# Mirror selection rule for the out-of-plane damping-like torque

**Result.** Let a conductor/ferromagnet stack have one vertical mirror plane, with in-plane unit normal $\mathbf a$. The part of the current-induced spin polarisation that is linear in the electric field $\mathbf E$ and independent of the magnetisation then has the normal component

$$P_z = c\,\mathbf E\cdot\mathbf a .$$

This component vanishes when the current flows in the mirror plane. If the stack has a second, different vertical mirror, then $c=0$ and the component vanishes for every direction of the current.

The derivation below first connects $P_z$ to the torque, then applies the mirror, and finally treats a strained bilayer of the NbSe2/NiFe kind.

## Premises and conventions

1. The film normal is $\hat{\mathbf z}$, pointing from the conductor into the ferromagnet. The unit vectors $\mathbf a$, $\mathbf b$ and $\hat{\mathbf z}$ are mutually perpendicular, with $\mathbf a$ normal to the mirror plane. The mirror plane therefore contains $\mathbf b$ and $\hat{\mathbf z}$.
2. The mirror maps the whole stack onto itself when the magnetisation is disregarded: both layers, their interface and the statistical distribution of scatterers. The electric field and the magnetisation direction $\mathbf m$, with $|\mathbf m|=1$, are the two vectors that may break the symmetry. No external magnetic field acts on the conduction electrons.
3. The response is linear in a uniform field $\mathbf E$.
4. $\mathbf P$ is the spin angular momentum per area and time that flows along $\hat{\mathbf z}$ into the ferromagnet, taken with reversed sign. An electron's magnetic moment is opposite to its spin, so $\mathbf P$ points along the moment that is delivered.
5. The ferromagnet has saturation magnetisation $M_s$, thickness $t$ and gyromagnetic ratio $\gamma>0$. It absorbs the part of $\mathbf P$ that is perpendicular to $\mathbf m$.

## Step 1: from spin polarisation to torque

The angular momentum per area of the magnetisation is $\mathbf L=-(M_s t/\gamma)\,\mathbf m$. The absorbed flux of angular momentum is $-\mathbf P_\perp$, where

$$\mathbf P_\perp=\mathbf P-\mathbf m(\mathbf m\cdot\mathbf P)=\mathbf m\times(\mathbf P\times\mathbf m).$$

The last equality is the double cross product identity with $|\mathbf m|=1$. Setting $d\mathbf L/dt=-\mathbf P_\perp$ gives the damping-like torque

$$\left.\frac{d\mathbf m}{dt}\right|_{\rm DL}=\frac{\gamma}{M_s t}\,\mathbf m\times(\mathbf P\times\mathbf m).$$

A field-like torque may act as well. It has the form $(\gamma/M_st)\,\mathbf m\times\mathbf F$, with a second vector $\mathbf F$ that is linear in $\mathbf E$. Let $\mathbf P$ and $\mathbf F$ be independent of $\mathbf m$, and let $\mathbf m$ lie in the film plane. The normal component of the sum is then

$$\frac{dm_z}{dt}=\frac{\gamma}{M_s t}\left[P_z+(\mathbf m\times\mathbf F)_z\right],$$

because $m_z=0$ removes the term $m_z(\mathbf m\cdot\mathbf P)$. Reversal of $\mathbf m$ changes the sign of the second term and leaves the first unchanged. Half the sum of the two values is therefore

$$\frac12\left[\frac{dm_z}{dt}(\mathbf m)+\frac{dm_z}{dt}(-\mathbf m)\right]=\frac{\gamma P_z}{M_s t}.$$

The out-of-plane damping-like torque on an in-plane magnetisation is thus a direct measure of $P_z$. A selection rule for $P_z$ is a selection rule for this torque.

## Step 2: how the vectors transform

The reflection is the matrix

$$R=1-2\,\mathbf a\mathbf a^{T},\qquad R^T=R,\qquad \det R=-1 .$$

It reverses the component along $\mathbf a$ and keeps those along $\mathbf b$ and $\hat{\mathbf z}$. The electric field is a polar vector, so $\mathbf E\to R\mathbf E$.

Angular momentum is built from cross products of polar vectors. For any two vectors $\mathbf u$ and $\mathbf v$,

$$(R\mathbf u)\times(R\mathbf v)=(\det R)\,R\,(\mathbf u\times\mathbf v).$$

Spin and magnetisation transform like angular momentum and are axial vectors: $\mathbf m\to(\det R)R\,\mathbf m=-R\mathbf m$. The flux $\mathbf P$ carries one more direction, that of the flow. This direction is $\hat{\mathbf z}$, and $R\hat{\mathbf z}=\hat{\mathbf z}$. Hence $\mathbf P\to-R\mathbf P$ too.

The components acquire these signs:

| Vector | along $\mathbf a$ | along $\mathbf b$ | along $\hat{\mathbf z}$ |
|---|---|---|---|
| $\mathbf E$ (polar) | $-$ | $+$ | $+$ |
| $\mathbf P$, $\mathbf m$ (axial) | $+$ | $-$ | $-$ |

## Step 3: isolating the magnetisation-independent part

In general the linear response depends on the magnetisation direction: $\mathbf P=\chi(\mathbf m)\,\mathbf E$. By premise 2, the reflected experiment takes place in the same stack, with field $R\mathbf E$ and magnetisation $-R\mathbf m$. Its response is the reflected response $-R\mathbf P$. Therefore

$$\chi(-R\mathbf m)\,R\mathbf E=-R\,\chi(\mathbf m)\,\mathbf E\quad\text{for every }\mathbf E,$$

and, since $R^{-1}=R^T$,

$$\chi(-R\mathbf m)=-R\,\chi(\mathbf m)\,R^T .$$

The magnetisation-independent part is defined here as the average over all directions of $\mathbf m$:

$$\chi=\frac1{4\pi}\int d\Omega_{\mathbf m}\;\chi(\mathbf m).$$

The matrix $-R$ has determinant $+1$ and is a rotation by $\pi$ about $\mathbf a$. A rotation preserves solid angle, so $\chi(-R\mathbf m)$ has the same average as $\chi(\mathbf m)$. Averaging both sides gives

$$\boxed{\;\chi=-R\,\chi\,R^T\;}$$

The averaging matters. A term $P_z=k\,m_bE_b$, with constant $k$, is compatible with the mirror: $m_b$ changes sign, $E_b$ does not, and $P_z$ changes sign as required. This term is nonzero for a field in the mirror plane. Its average over $\mathbf m$ is zero, so it does not belong to $\chi$. The selection rule is a statement about $\chi$ and leaves such magnetisation-dependent terms unconstrained.

From here on, $\mathbf P=\chi\mathbf E$ denotes the magnetisation-independent part.

## Step 4: the selection rule for one mirror

The condition on $\chi$ can be read component by component. An element $\chi_{ij}$ may be nonzero if $P_i$ and $E_j$ have the same sign in the table of Step 2. If the signs differ, the condition reads $\chi_{ij}=-\chi_{ij}$, and the element vanishes. In the order $\mathbf a,\mathbf b,\hat{\mathbf z}$ this leaves

$$\chi=\begin{pmatrix}0&\chi_{ab}&\chi_{az}\\ \chi_{ba}&0&0\\ \chi_{za}&0&0\end{pmatrix}.$$

The last row is the selection rule, with $c=\chi_{za}$:

$$\boxed{\;P_z=c\,E_a=c\,\mathbf E\cdot\mathbf a\;}$$

The same result follows without choosing axes along the mirror. Take an arbitrary response matrix $X$ and project it onto the part that satisfies the condition, $\tfrac12(X-RXR^T)$. Let $\mathbf x^T$ be the $z$ row of $X$. Because $R\hat{\mathbf z}=\hat{\mathbf z}$, the $z$ row of the projection is

$$\tfrac12\left(\mathbf x^T-\mathbf x^TR\right)=\tfrac12\,\mathbf x^T\left(2\mathbf a\mathbf a^T\right)=(\mathbf x\cdot\mathbf a)\,\mathbf a^T .$$

Whatever the microscopic mechanism supplies as $\mathbf x$, the mirror retains its projection on $\mathbf a$.

Two conventions follow from the form of the result. The normal may be called $\mathbf a$ or $-\mathbf a$; the sign of $c$ changes with this choice, and the product $c\,\mathbf a$ does not. Symmetry also permits $c$ without fixing its magnitude, which depends on the electronic structure and scattering.

## Step 5: from field direction to current direction

An experiment sets the direction of the current density $\mathbf J$. Let $\mathbf J=\sigma\mathbf E$ in the conductor, with a conductivity tensor that is independent of $\mathbf m$. Both vectors are polar, so the mirror requires

$$\sigma=R\,\sigma\,R^T .$$

The elements $\sigma_{ab}$ and $\sigma_{az}$ connect components with opposite signs and vanish. Thus $J_a=\sigma_{aa}E_a$. Dissipation is positive for a field along $\mathbf a$, which gives $\sigma_{aa}>0$. With $\rho_a=1/\sigma_{aa}$,

$$E_a=\rho_aJ_a,\qquad P_z=c\,\rho_a\,\mathbf J\cdot\mathbf a .$$

A current in the mirror plane has $J_a=0$, hence $E_a=0$ and $P_z=0$. The matrix of Step 4 then leaves $\mathbf P$ parallel to $\mathbf a$, which is an in-plane polarisation. A current along $\mathbf a$ gives the largest $|P_z|$ for a given $|\mathbf J|$.

## Step 6: a second vertical mirror

Let a second vertical mirror have normal $\mathbf a'$, not parallel to $\mathbf a$. Step 4 applies to each mirror separately:

$$P_z=c\,\mathbf E\cdot\mathbf a=c'\,\mathbf E\cdot\mathbf a'\quad\text{for every }\mathbf E .$$

It follows that $c\,\mathbf a-c'\mathbf a'=0$. If the normals make angles $\alpha$ and $\alpha'$ with a fixed in-plane axis, this is the linear system

$$\begin{pmatrix}\cos\alpha&-\cos\alpha'\\ \sin\alpha&-\sin\alpha'\end{pmatrix}\begin{pmatrix}c\\c'\end{pmatrix}=0,$$

with determinant $\sin(\alpha-\alpha')$. The determinant is nonzero because the normals are not parallel. Hence $c=c'=0$, and $P_z$ vanishes for every in-plane current direction. The two mirrors need not be perpendicular.

## Step 7: strain as the source of the coefficient

Consider a model bilayer of the NbSe2/NiFe kind. The unstrained stack is assumed to have the point group $C_{3v}$: a threefold axis along $\hat{\mathbf z}$ and three vertical mirrors. By Step 6, $P_z=0$ without strain.

Place the $x$ axis along one mirror normal. An in-plane strain $\varepsilon_{ij}$ is applied to the stack, and $P_z$ is expanded to first order in it. Define

$$E_+=E_x+iE_y,\qquad u_+=\varepsilon_{xx}-\varepsilon_{yy}+2i\varepsilon_{xy}.$$

A rotation by $\theta$ about $\hat{\mathbf z}$ multiplies $E_+$ by $e^{i\theta}$ and $u_+$ by $e^{2i\theta}$. It leaves $\varepsilon_{xx}+\varepsilon_{yy}$, any accompanying $\varepsilon_{zz}$ and $P_z$ unchanged. The general real expression that is linear in the in-plane field and in $u_+$ is

$$P_z=\mathrm{Re}\left(A\,E_+u_++B\,E_+u_+^*\right),$$

with complex constants $A$ and $B$. For $\theta=2\pi/3$ the factors are as follows.

- $E_+u_+$ is multiplied by $e^{2\pi i}=1$ and is allowed.
- $E_+u_+^*$ is multiplied by $e^{-2\pi i/3}$, so $B=0$.
- $E_+$ times $\varepsilon_{xx}+\varepsilon_{yy}$ or $\varepsilon_{zz}$ is multiplied by $e^{2\pi i/3}$ and is forbidden.

The mirror $x\to-x$ maps $E_+\to-E_+^*$ and $u_+\to u_+^*$, so $E_+u_+\to-(E_+u_+)^*$. The requirement $P_z\to-P_z$ makes $A$ real. Therefore

$$P_z=A\left[E_x(\varepsilon_{xx}-\varepsilon_{yy})-2E_y\varepsilon_{xy}\right].$$

Now let the strain be $\varepsilon$ along an axis at angle $\varphi$ from $x$, and $-\nu\varepsilon$ along the perpendicular in-plane axis. Then $u_+=(1+\nu)\varepsilon\,e^{2i\varphi}$. For an in-plane field of magnitude $E$ at angle $\psi$ from $x$,

$$P_z=A(1+\nu)\,\varepsilon\,E\cos(\psi+2\varphi).$$

For strain along the mirror normal, $\varphi=0$, the mirror $x\to-x$ survives. The formula gives $P_z\propto\cos\psi$, in agreement with the selection rule for $\mathbf a=\hat{\mathbf x}$. For strain along the mirror plane, $\varphi=\pi/2$, the same mirror survives and $P_z$ has the opposite sign.

## Numerical illustration: strained NbSe2/NiFe model

The strain is 0.8 % along $\mathbf a=\hat{\mathbf x}$, and the current density in the NbSe2-type layer is 10¹¹ A/m². The current makes an angle $\psi=\pi/6$ with $\mathbf a$.

Write the constant of Step 7 as $A=\hbar\kappa/(2e)$, where $e$ is the elementary charge. The spin current in charge units is then

$$j_s=\kappa(1+\nu)\,\varepsilon\,\rho_a J\cos\psi,$$

and $j_s/e$ is the equivalent flux of fully polarised electrons, each carrying spin $\hbar/2$. The model uses these assumed parameters:

| Assumed parameter | Value |
|---|---|
| transverse strain ratio $\nu$ | 0.25 |
| spin conductivity per unit strain $\kappa$ | 10⁶ A/(V m) |
| resistivity along the mirror normal $\rho_a$ | 1.5 × 10⁻⁶ V m/A |
| saturation magnetisation $M_s$ | 8 × 10⁵ A/m |
| ferromagnet thickness $t$ | 5 nm |
| electron $g$ factor | 2 |

**Field.** The component along the mirror normal is $E_a=\rho_aJ\cos\psi=$ 1.30 × 10⁵ V/m.

**Spin current.** The strain anisotropy is $(1+\nu)\varepsilon=$ 0.0100, which gives $j_s=$ 1.30 × 10⁹ A/m².

**Effective field.** The torque equation of Step 1 becomes $\gamma B_D\,\mathbf m\times(\hat{\mathbf z}\times\mathbf m)$ for the normal polarisation, with

$$B_D=\frac{P_z}{M_st}=\frac{\hbar j_s}{2eM_st}.$$

Its value is 0.107 mT.

**Torque.** With $\gamma=g\mu_B/\hbar$, an in-plane magnetisation receives the damping-like contribution $dm_z/dt=\gamma B_D=$ 1.88 × 10⁷ s⁻¹. Counting moments gives the same rate: for the assumed $g$ factor each polarised electron delivers one Bohr magneton $\mu_B$, so $dm_z/dt=(j_s/e)\,\mu_B/(M_st)$.

Turning the current at fixed $J$ displays the selection rule:

| Current direction | $B_D$ (mT) |
|---|---|
| along the mirror normal, $\psi=0$ | 0.123 |
| oblique, $\psi=\pi/6$ | 0.107 |
| in the mirror plane, $\psi=\pi/2$ | 0 |

Without strain, all three entries are zero, because the three mirrors of the model stack are then present together.

Strain along the mirror normal ($\varphi=0$) is compared with oblique strain ($\varphi=\pi/4$) and strain along the mirror plane ($\varphi=\pi/2$) in the plot of $B_D$ against the field angle $\psi$, with the strain held at 0.8 %, the field magnitude at 1.50 × 10⁵ V/m and the other parameters as above. The curves for $\varphi=0$ and $\varphi=\pi/2$ have opposite signs and both vanish at $\psi=\pi/2$, where the field lies in the surviving mirror plane. For the oblique strain, $B_D$ has its largest magnitude at that same field direction.

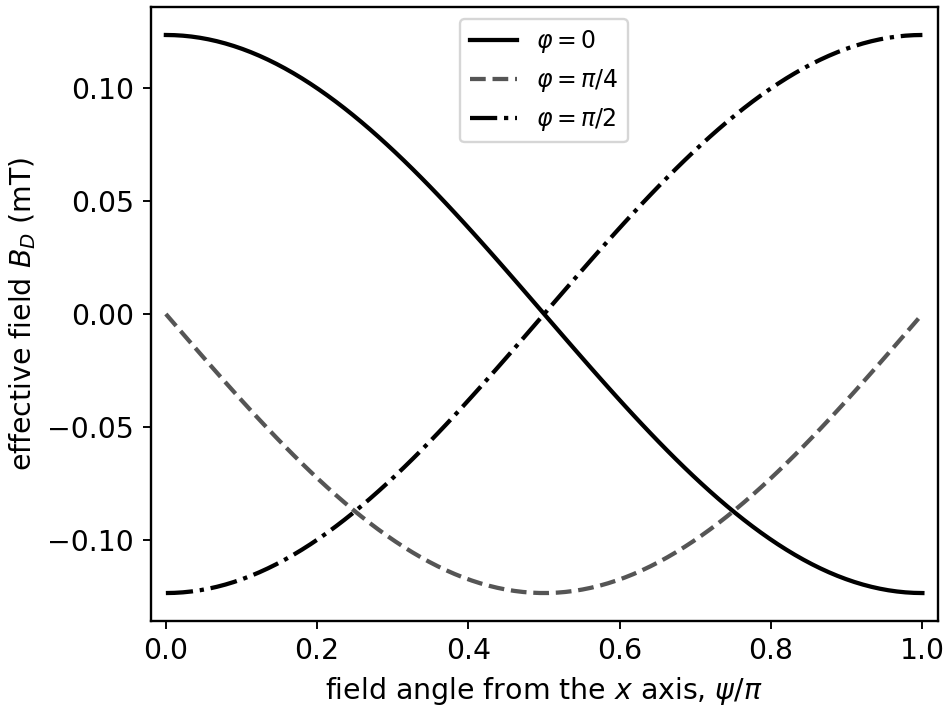

